## What is the lowest current that keeps a thyristor memory cell with a base shunt conducting?

**Question.** My memory cell is a gold-doped fast thyristor, a pnpn stack whose two common-base current gains add up to 1.1. It stores a "one" as its conducting state. A resistor connects the inner p-layer to the cathode, so part of the current bypasses the lower emitter junction.

Without the resistor and without leakage, I wrote that the current $I$ through the centre junction is what the two transistors deliver, $I=(\alpha_n+\alpha_p)I$. The current cancels, and I get no holding current at all. How does the shunt change this? And if the shunt current is $V_{be}/R$, which $V_{be}$ do I put in, given that it depends on the current I am looking for?

---

**Answer.** The shunt current $I_s$ passes through the device but not through the npn emitter. That breaks the proportionality which made your current cancel. The result is

$$I_h=\frac{\alpha_n I_s}{\alpha_n+\alpha_p-1},\qquad \alpha_n+\alpha_p>1 .$$

For a resistor, $V_{be}$ follows from the diode law of the emitter junction, solved together with this formula.

### Premises and conventions

Number the layers from anode to cathode: $p_1,\,n_1,\,p_2,\,n_2$. The pnp transistor is $p_1n_1p_2$ with emitter $p_1$. The npn transistor is $n_1p_2n_2$ with emitter $n_2$. They share the centre junction $n_1p_2$ as their collector junction.

1. The state is stationary, the temperature $T$ is uniform, and each layer has one potential. The thermal voltage is $V_T=k_BT/q$, with $q$ the elementary charge.
2. No gate current flows while the cell holds its state. The layer $n_1$ has no terminal, and $p_2$ has only the shunt to the cathode.
3. The transistors obey the Ebers–Moll equations with constant gains, $0<\alpha_n<1$ and $0<\alpha_p<1$. There is no avalanche multiplication.
4. Currents count as positive in the direction from anode to cathode. The voltage $V_c$ of the centre junction counts as positive in the forward direction, and $u=V_c/V_T$.
5. In the conducting state the emitter junctions are forward biased and $u\ge 0$. The **holding point** is the edge of this state, $u=0$, and its current is $I_h$. This convention refers to the bias of the centre junction, not to the slope of the terminal characteristic.

Let $I$ be the anode current, $I_E$ the npn emitter current, and $C_p$, $C_n$ the two collector currents.

### Step 1: the current balance

The anode current is the whole emitter current of the pnp transistor. The Ebers–Moll equations for the collectors are therefore

$$C_p=\alpha_p I-J_p,\qquad C_n=\alpha_n I_E-J_n .$$

Here $J_p$ and $J_n$ are the currents that the centre junction drives backwards when it is forward biased. Each is a saturation current times $(e^u-1)$. Their sum is

$$J=J_p+J_n=I_{C0}\,(e^u-1),$$

where $I_{C0}>0$ is the leakage current of the centre junction under strong reverse bias.

Current conservation gives two more equations. The whole current crosses the centre junction, as the sum of the two collector currents:

$$I=C_p+C_n .$$

At the cathode, the emitter current and the shunt current join:

$$I=I_E+I_s .$$

Insert the collector currents into the first of these, and $I_E=I-I_s$ from the second:

$$I=\alpha_p I+\alpha_n(I-I_s)-J .$$

Collect the terms in $I$ on one side:

$$(\alpha_n+\alpha_p-1)\,I=\alpha_n I_s+J. \tag{1}$$

With $I_s=0$ and $J=0$ this is your equation, which for a gain sum of 1.1 allows only $I=0$. The shunt adds a term that does not scale with $I$ when $I_s$ is given.

### Step 2: the condition on the gains

Write $g=\alpha_n+\alpha_p-1$, and let $I_s>0$. In the conducting state $u\ge0$, hence $J\ge0$, and the right side of (1) is positive. The current $I$ is positive too. Equation (1) can then hold only if $g>0$, that is,

$$\alpha_n+\alpha_p>1 .$$

Conversely, let $g>0$ and let $I_s$ be a given positive current. For each $u\ge 0$, equation (1) yields a positive $I$. The emitter current is

$$I_E=I-I_s=\frac{\alpha_nI_s+J-(\alpha_n+\alpha_p-1)I_s}{g}=\frac{(1-\alpha_p)I_s+J}{g}, \tag{2}$$

which is positive because $\alpha_p<1$. So both emitters carry current in the required direction.

### Step 3: the holding current

For a given $I_s$, the right side of (1) is smallest at $u=0$, where $J=0$. This gives

$$\boxed{I_h=\frac{\alpha_n I_s}{\alpha_n+\alpha_p-1}} \tag{3}$$

and $I\ge I_h$ throughout the conducting state.

The leakage term vanishes at $u=0$ because the centre junction then has no bias. Its size decides how sharply the current marks the edge. Keep $I_s$ fixed and drive the centre junction into strong reverse bias, $u\to-\infty$. Then $J\to-I_{C0}$, and (1) gives

$$I\to\frac{\alpha_nI_s-I_{C0}}{g}.$$

All reverse biases of the centre junction thus fit into a current interval of width $I_{C0}/g$ below $I_h$. Relative to $I_h$ this width is

$$\frac{I_{C0}}{\alpha_nI_s}. \tag{4}$$

Leakage is negligible when this ratio is much smaller than one. Formula (3) then gives the current at the edge, whichever small or large reverse bias one uses to mark it.

### Step 4: the same result from the feedback loop

Follow the current once around the loop at $u=0$. Let $B_n$ be the base current of the npn transistor, and define the common-emitter gains

$$\beta_n=\frac{\alpha_n}{1-\alpha_n},\qquad \beta_p=\frac{\alpha_p}{1-\alpha_p}.$$

The npn transistor turns $B_n$ into the collector current $\beta_nB_n$. Since $n_1$ has no terminal, this is the base current of the pnp transistor, which delivers $\beta_p\beta_nB_n$ to $p_2$. There the current splits into the base current $B_n$ and the shunt current:

$$\beta_n\beta_pB_n=B_n+I_s\quad\Longrightarrow\quad B_n=\frac{I_s}{\beta_n\beta_p-1}.$$

The surplus of the loop therefore feeds the shunt. Over a common denominator,

$$\beta_n\beta_p-1=\frac{\alpha_n\alpha_p-(1-\alpha_n)(1-\alpha_p)}{(1-\alpha_n)(1-\alpha_p)}=\frac{\alpha_n+\alpha_p-1}{(1-\alpha_n)(1-\alpha_p)} .$$

So a loop gain above one and a gain sum above one are the same condition. With $I_E=B_n/(1-\alpha_n)$ one finds

$$I_E=\frac{(1-\alpha_p)I_s}{\alpha_n+\alpha_p-1},$$

which is (2) at $J=0$. Adding $I_s$ returns (3).

### Step 5: a resistor as the shunt

The resistor lies across the npn emitter junction, so

$$I_s=\frac{V_{be}}{R}=\frac{V_T}{R}\,v,\qquad v=\frac{V_{be}}{V_T}.$$

At $u=0$ the Ebers–Moll equation of the emitter reduces to $I_E=I_{ES}(e^v-1)$, where $I_{ES}$ is the saturation current of the emitter junction. Equate this with (2) at $J=0$:

$$I_{ES}(e^v-1)=\frac{1-\alpha_p}{g}\,\frac{V_T}{R}\,v .$$

Divide by $I_{ES}$:

$$e^v-1=\rho\,v,\qquad \rho=\frac{(1-\alpha_p)V_T}{g\,R\,I_{ES}}. \tag{5}$$

This equation answers your question about which $V_{be}$ to use. To count its roots, consider $f(v)=e^v-1-\rho v$. It has $f(0)=0$, $f'(0)=1-\rho$ and $f''(v)=e^v>0$.

- **If $\rho>1$**, $f$ first falls below zero. Being convex and growing without bound, it then crosses zero at exactly one positive value $v_h$.
- **If $\rho\le1$**, $f'(v)=e^v-\rho>0$ for $v>0$, so $f$ has no positive zero. The root $v=0$ belongs to zero current.

A holding point at nonzero current therefore requires, besides $g>0$,

$$R<\frac{(1-\alpha_p)V_T}{g\,I_{ES}} .$$

The holding current is then

$$I_h=\frac{\alpha_n}{\alpha_n+\alpha_p-1}\,\frac{V_Tv_h}{R}. \tag{6}$$

**Is this still the lowest current?** In Step 3 the shunt current was given, whereas now it varies with the state. For $u>0$ the emitter equation has a further term, $I_E=I_{ES}(e^v-1)-I_X(e^u-1)$, with a positive constant $I_X$. Combining it with (2) gives

$$I_{ES}\,f(v)=\frac{J}{g}+I_X(e^u-1)\ge0 .$$

For $\rho>1$ and $v>0$, this demands $v\ge v_h$. The shunt current is then at least its value at the holding point. Since also $J\ge0$, equation (1) gives $I\ge I_h$. So (6) is the lowest current of the conducting state for the resistor as well.

### Step 6: how the holding current responds to the resistor

By (6), $I_h$ is proportional to $v_h/R$ at fixed gains and temperature. Differentiate (5), using $d\rho/\rho=-dR/R$:

$$(e^{v_h}-\rho)\,dv_h=v_h\,d\rho\quad\Longrightarrow\quad \frac{d\ln v_h}{d\ln R}=-\frac{\rho}{e^{v_h}-\rho}.$$

With $e^{v_h}=1+\rho v_h$ this becomes

$$\frac{d\ln I_h}{d\ln R}=-1-\frac{\rho}{1+\rho(v_h-1)} . \tag{7}$$

The denominator equals $f'(v_h)$, which is positive because $f$ crosses zero upwards at $v_h$. The slope is thus below $-1$: halving $R$ more than doubles the holding current, since the emitter voltage rises as well.

### Numbers for your cell

Your gain sum is 1.1, and I take 300 K as the temperature.  The other parameters are assumed, so the results are those of a model cell:

- npn gain $\alpha_n$ = 0.7 (assumed), which leaves $\alpha_p$ = 0.4 and $g$ = 0.1;
- shunt resistance $R$ = 1000 kΩ (assumed);
- emitter saturation current $I_{ES}$ = 10⁻¹⁶ A (assumed);
- centre-junction leakage $I_{C0}$ = 10⁻¹⁵ A (assumed).

The thermal voltage is 25.85 mV, and (5) has $\rho$ = 1.55 × 10⁹. This exceeds one, so a holding point at nonzero current exists. The positive root is $v_h$ = 24.35, and the remaining quantities follow:

| Quantity at the holding point | Value |
|---|---|
| Emitter voltage $V_{be}=V_Tv_h$ | 0.6296 V |
| Shunt current $I_s=V_{be}/R$ | 0.6296 µA |
| npn emitter current $I_E=I_h-I_s$ | 3.778 µA |
| Holding current $I_h=\alpha_nI_s/g$ | 4.407 µA |

The centre junction confirms the balance. The pnp transistor delivers $\alpha_pI_h$ = 1.763 µA and the npn transistor $\alpha_nI_E$ = 2.644 µA, which together make up $I_h$.

Step 5 gives the holding current (6), which is plotted here against the gain sum for the assumed shunt resistance, a tenth of it and ten times it. The npn gain $\alpha_n$ = 0.7, the saturation current $I_{ES}$ = 10⁻¹⁶ A and the temperature $T$ = 300 K are held fixed, so $\alpha_p$ changes with the sum. The holding current rises steeply as the gain sum approaches one, and at every gain sum shown a smaller resistor makes it larger.

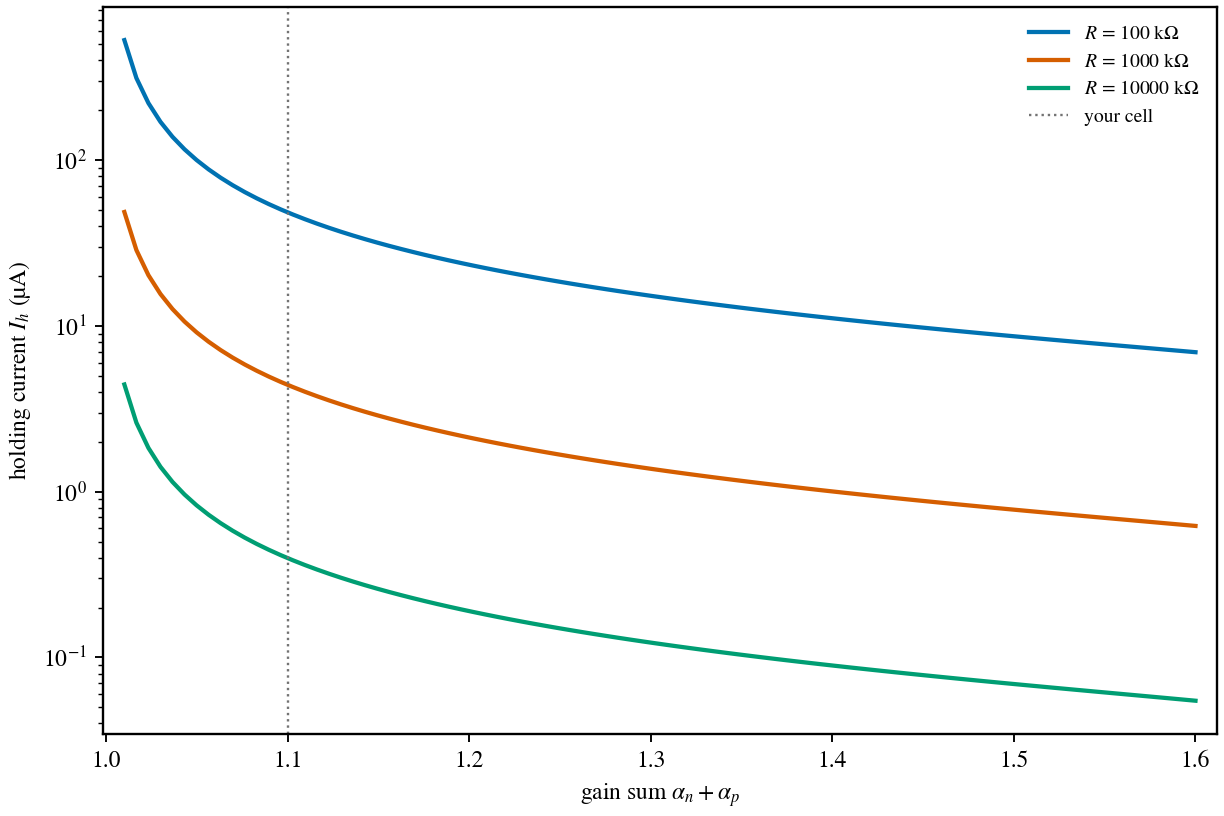

The relative width (4) is 2.3 × 10⁻⁹, so leakage is negligible in this model. The slope (7) is −1.043.

**With these parameters the cell needs at least 4.41 µA to stay in its conducting state, which is 7.0 times the current through the shunt.**